# Find the coupling between two Al–H bonds

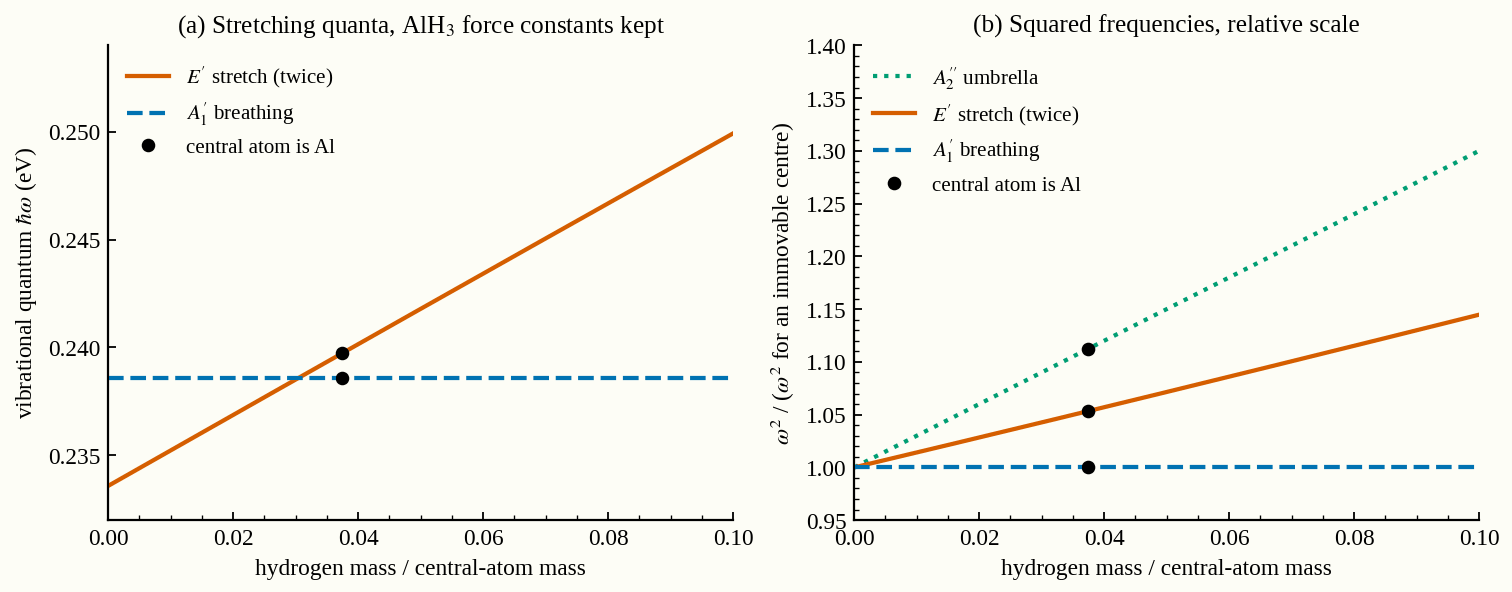

The curves are harmonic PBE0 results for planar AlH₃. Only the central mass varies; the force constants stay fixed.

**Task.** Let $k$ be the force constant of one bond and $k'$ the coupling constant in the energy term $k'\,\delta r_1\,\delta r_2$, where $\delta r_i$ are bond-length changes. Find the sign of $k'$ and the ratio $k'/k$ from the curves alone.

**Reasoning.** At the left edge of panel (a) the centre cannot recoil, so the order of the lines is the order of the force constants: $k+2k'$ for breathing and, neglecting the slight bend admixture (under 0.1% here), $k-k'$ for the $E'$ stretch. Blue lies above orange, so $k'>0$: lengthening one bond pushes its neighbours to shorten.

For the size, use the crossing. There, recoil has raised the stretch's $\omega^2$ by exactly the factor that separates the two force constants:

$$R=\frac{k+2k'}{k-k'}.$$

Carry the mass ratio of the crossing, about 0.030, over to panel (b) and read $R$ on the orange line, between the ticks at 1.04 and 1.05. It is about 1.043, so

$$\frac{k'}{k}=\frac{R-1}{R+2}\approx\frac{0.043}{3.043}\approx0.014.$$

A coupling of little more than one per cent thus decides which stretch lies higher when the centre is heavy enough.